# Resistivity from slow momentum relaxation, worked out for a viscous metal sheet

I want the resistivity of a metal whose current decays because a weak potential slowly removes momentum. The derivation uses correlation functions throughout. At the end I evaluate it for long-wavelength disorder in a model sheet standing in for a layer of PdCoO$_2$.

## Premises and conventions

- The Hamiltonian is $H=H_0+\int d^dx\,h(x)O(x)$. $H_0$ is translation invariant and isotropic, with short-range interactions, so it conserves the momentum $P\equiv P_x$. The operator $O$ is Hermitian and $h$ is real and static.
- $h$ is weak. I keep the leading order in $h$, with $\omega$ of order $h^2$.
- $P$ is the only slow operator that overlaps with the current $J\equiv J_x$. Precisely: once $P$ is projected out, the correlators used below stay finite as $\omega\to0$ and $h\to0$.
- The disorder is statistically homogeneous, and the volume $V$ is large enough for spatial averages to equal ensemble averages:
$$\overline{h(x)h(x')}=\int\frac{d^dk}{(2\pi)^d}\,|h_k|^2e^{ik\cdot(x-x')} .$$
Here $|h_k|^2$ denotes the spectral density, which is even in $k$.

With $\beta=1/k_BT$, I use the Kubo inner product
$$(A|B)=\frac1V\int_0^\beta d\lambda\,\Big[\langle e^{\lambda H}A^\dagger e^{-\lambda H}B\rangle-\langle A^\dagger\rangle\langle B\rangle\Big],\qquad \chi_{AB}=(A|B).$$
Time evolution is $A(t)=e^{iLt}A$ with $LA=[H,A]/\hbar$, and $L$ is Hermitian in this product because the thermal state is stationary.

## Step 1: response as a relaxation function

For Hermitian $A,B$ let $C_{AB}(t)=(A(t)|B)$. Since $e^{\lambda H}\dot A e^{-\lambda H}=\frac{i}{\hbar}\partial_\lambda(e^{\lambda H}Ae^{-\lambda H})$, the $\lambda$ integral of $\dot C_{AB}$ leaves its end points. Cyclicity of the trace then gives
$$\frac{i}{\hbar V}\langle[A(t),B]\rangle=-\dot C_{AB}(t).$$
The left side, for $t>0$, is the response of $\langle A\rangle/V$ to a perturbation $-f(t)B$. Its transform is $G_{AB}(\omega)=\int_0^\infty dt\,e^{i\omega t}(-\dot C_{AB})$, with $\omega$ slightly above the real axis. Integrating by parts,
$$G_{AB}(\omega)=\chi_{AB}+i\omega\int_0^\infty dt\,e^{i\omega t}C_{AB}(t).\tag{1}$$

A field $E$ couples as $-ED$, where $D$ is the dipole operator and $\dot D=J$. The response kernel of $J$ is $-\frac{d}{dt}(J(t)|D)=(J(t)|\dot D)$ by stationarity. Hence
$$\sigma(\omega)=\int_0^\infty dt\,e^{i\omega t}(J(t)|J)=(J|\mathcal R|J),\qquad \mathcal R=\frac{i}{\omega-L}.$$

## Step 2: projecting onto momentum

Let $\mathcal Q=1-|P)\chi_{PP}^{-1}(P|$. I need $(P|\mathcal R|P)$. The diagonal element $(P|L|P)$ is proportional to $\langle[P,P]\rangle=0$, so block inversion of $\omega-L$ gives
$$(P|\mathcal R|P)=\frac{i\,\chi_{PP}}{\omega-\chi_{PP}^{-1}(P|L\mathcal Q(\omega-\mathcal QL\mathcal Q)^{-1}\mathcal QL|P)} .$$
From $L|P)=-i|\dot P)$ and $(P|L=i(\dot P|$ I obtain
$$(P|\mathcal R|P)=\frac{\chi_{PP}}{M(\omega)/\chi_{PP}-i\omega},\qquad M(\omega)=(\dot P|\frac{i}{\omega-\mathcal QL\mathcal Q}|\dot P).\tag{2}$$

Now I split the current as $J=(\chi_{JP}/\chi_{PP})P+J_\perp$ with $(P|J_\perp)=0$. Since $\dot P$ is of order $h$, $M$ is of order $h^2$ and (2) is of order $h^{-2}$. Block inversion also gives
$$(P|\mathcal R|J_\perp)=\frac{(P|\mathcal R|P)}{\chi_{PP}}\,(P|L\mathcal Q(\omega-\mathcal QL\mathcal Q)^{-1}|J_\perp).$$
At first order in $h$ the last factor correlates $\int(\partial_xh)O$ with the translation-invariant operator $J_\perp$. It is proportional to $\int\partial_xh\,d^dx$, which vanishes for periodic boundaries. The factor is therefore of order $h^2$ and the cross term is of order one. The $J_\perp J_\perp$ term is also of order one, by the slow-mode premise. To leading order,
$$\boxed{\sigma(\omega)=\frac{\chi_{JP}^2/\chi_{PP}}{\Gamma-i\omega}},\qquad \Gamma=\frac{M(0)}{\chi_{PP}}.\tag{3}$$

## Step 3: the relaxation rate

Momentum generates translations, $[P,O(x)]=i\hbar\,\partial_xO(x)$. Therefore
$$\dot P=\frac i\hbar[H,P]=\int d^dx\,h\,\partial_xO=-\int d^dx\,(\partial_xh)\,O(x),$$
which is the total force. It already carries one power of $h$, so I evaluate the rest of $M$ with $H_0$. Then $L_0P=0$ makes $\mathcal QL_0\mathcal Q=L_0$, and the projected evolution becomes ordinary evolution:
$$M(0)=\int_0^\infty dt\,(\dot P(t)|\dot P)_0=\lim_{\omega\to0}\frac{\mathrm{Im}\,G_{\dot P\dot P}(\omega)}{\omega}.$$
The second equality is (1), because the autocorrelation of a Hermitian operator is real.

The disorder average of the two force factors is
$$\overline{\partial_xh(x)\,\partial_{x'}h(x')}=\int\frac{d^dk}{(2\pi)^d}k_x^2|h_k|^2e^{ik\cdot(x-x')} .$$
The correlator of $O$ depends on $x-x'$. One spatial integral cancels $1/V$ and the other Fourier transforms the correlator:
$$\boxed{\Gamma=\frac1{\chi_{PP}}\int\frac{d^dk}{(2\pi)^d}\,|h_k|^2k_x^2\lim_{\omega\to0}\frac{\mathrm{Im}\,G_{OO}(\omega,k)}{\omega}}\tag{4}$$
Here $G_{OO}$ belongs to the clean system. Setting $\omega=0$ in (3),
$$\boxed{\rho=\frac{\chi_{PP}\Gamma}{\chi_{JP}^2}} .\tag{5}$$
The susceptibilities and $G_{OO}$ enter as full correlators of $H_0$, so no step required quasiparticles.

## Step 4: a viscous sheet with smooth disorder

I now add premises for the sheet:

- $d=2$, and the carriers have charge $q$, mass $m$, density $n$ and Galilean-invariant $H_0$. Then $J=qP/m$.
- $O$ is the number density, so $h$ is a potential energy.
- The disorder varies slowly on the scale $\ell$ of momentum-conserving collisions, so linear hydrodynamics gives $G_{nn}$.
- Pressure at fixed density does not depend on temperature. Heat flow then decouples from the linear density response.

The commutator $[D,P]=i\hbar qN$, with $N$ the particle number, and Step 1 give $\chi_{JP}=qn$. With $J=qP/m$ this yields $\chi_{PP}=mn$.

For $G_{nn}$ I apply a probe $-\int f\,n(x)\,d^2x$ at wavevector $k$. Let $u$ be the velocity along $k$, $\chi=\partial n/\partial\mu$, and $\eta_L=\eta+\zeta$ the sum of shear and bulk viscosity, which is the longitudinal combination in two dimensions. Since $\delta p=(n/\chi)\,\delta n$, continuity and momentum balance read
$$-i\omega\,\delta n+ikn\,u=0,$$
$$-i\omega mn\,u=-ik\frac n\chi\,\delta n-\eta_Lk^2u+ikn f .$$
Inserting $u=\omega\,\delta n/(kn)$ and dividing by $ikn$,
$$G_{nn}(\omega,k)=\frac{\delta n}{f}=\left[\frac1\chi-\frac{m\omega^2}{nk^2}-\frac{i\omega\eta_L}{n^2}\right]^{-1},\qquad \lim_{\omega\to0}\frac{\mathrm{Im}\,G_{nn}}\omega=\frac{\chi^2\eta_L}{n^2}.\tag{6}$$
The limit does not depend on $k$.

For the disorder I take $\overline{h(x)h(x')}=h_0^2e^{-|x-x'|^2/2\xi^2}$, whose spectrum is $|h_k|^2=2\pi\xi^2h_0^2e^{-k^2\xi^2/2}$. The remaining integral is the mean square force:
$$\int\frac{d^2k}{(2\pi)^2}k_x^2|h_k|^2=\frac{h_0^2}{2\xi^2}\int_0^\infty ds\,s^3e^{-s^2/2}=\frac{h_0^2}{\xi^2}.$$
Equations (4) and (5) become, with $\nu_L=\eta_L/(mn)$,
$$\boxed{\Gamma=\left(\frac{\chi h_0}{n}\right)^2\frac{\nu_L}{\xi^2},\qquad \rho=\frac{\chi^2h_0^2\,\eta_L}{q^2n^4\xi^2}}\tag{7}$$
At fixed $n$, $\chi$, $h_0$ and $\xi$, the resistivity is proportional to the viscosity. At fixed $h_0$, doubling $\xi$ divides it by four.

## Cross-check by viscous heating

I can recover (7) without the memory function. Let the fluid drift slowly at $v_0$ along $x$. The potential imprints $\delta n=-\chi h$, so steady continuity at first order in $h$ demands
$$\nabla\cdot\delta v=\frac{v_0\chi}{n}\,\partial_xh .$$
At first order in both $v_0$ and $h$, the force balancing viscosity is a gradient. The curl of $\delta v$ therefore vanishes for periodic boundaries, and the heating per area is $\eta_L\overline{(\nabla\cdot\delta v)^2}$. Equating it to $\rho(qnv_0)^2$,
$$\rho=\frac{\eta_L\chi^2}{q^2n^4}\,\overline{(\partial_xh)^2}=\frac{\eta_L\chi^2h_0^2}{q^2n^4\xi^2},$$
in agreement with (7).

## Numerical illustration

I model one PdCoO$_2$ layer as the isotropic sheet of Step 4, with $q^2=e^2$. Every parameter here is assumed, so the result is the model's and not a measured property of the compound.

| Assumed parameter | Value |
|---|---|
| density $n$ | 10¹⁵ cm$^{-2}$ |
| mass $m$ | 1.5 electron masses |
| $\chi=\partial n/\partial\mu$ | 6 × 10¹⁴ eV$^{-1}$ cm$^{-2}$ |
| kinematic viscosity $\nu_L$ | 0.01 m$^2$/s |
| collision length $\ell$ | 50 nm |
| disorder length $\xi$ | 500 nm |
| disorder amplitude $h_0$ | 50 meV |

The two small parameters are $\ell/\xi=$ 0.10 and $\chi h_0/n=$ 0.030. The viscous rate at the disorder scale is $\nu_L/\xi^2=$ 4.00 × 10¹⁰ s$^{-1}$. Multiplying it by $(\chi h_0/n)^2$ gives
$$\Gamma=\left(\frac{\chi h_0}{n}\right)^2\frac{\nu_L}{\xi^2},$$
which is 3.60 × 10⁷ s$^{-1}$, or a momentum lifetime of 27.8 ns. The sheet resistance of the model layer is then $\rho=m\Gamma/(ne^2)=$ 1.92 × 10⁻⁴ Ω per square.

Step 4 obtains $\Gamma$ by integrating over the disorder wavenumber $k$, and the plot shows the integrand $d\Gamma/dk$ for three disorder lengths $\xi$, with $h_0$ and the other parameters held at their values in the table. The area under each curve is $\Gamma$: a longer $\xi$ moves the peak to smaller $k$ and lowers it. All three curves have died away well before $k=1/\ell$, so the relaxation comes from wavelengths long compared with the collision length, as the hydrodynamic premise requires.

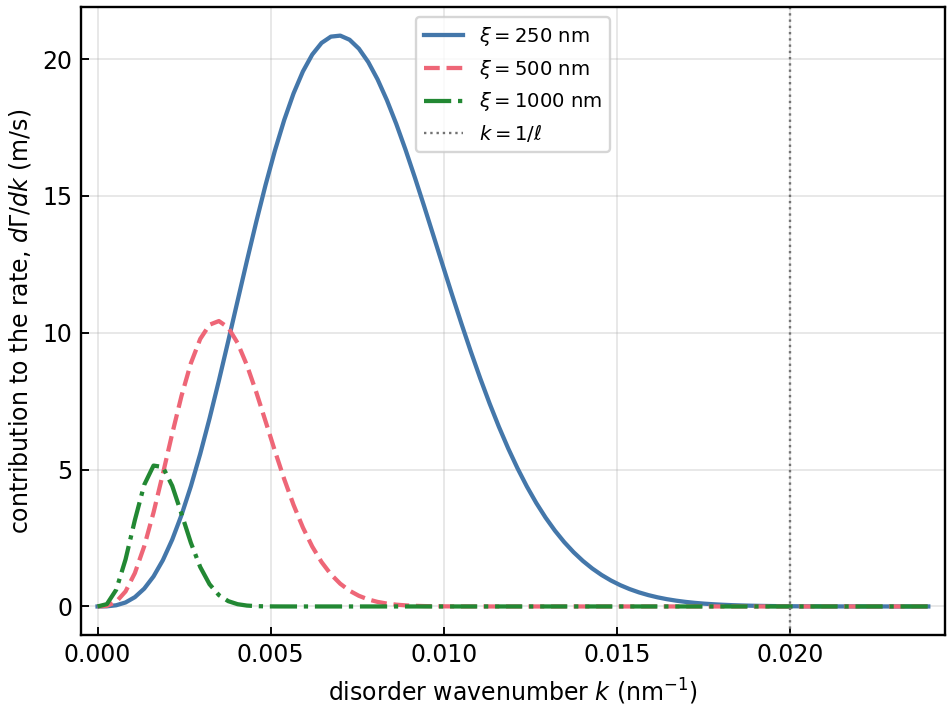

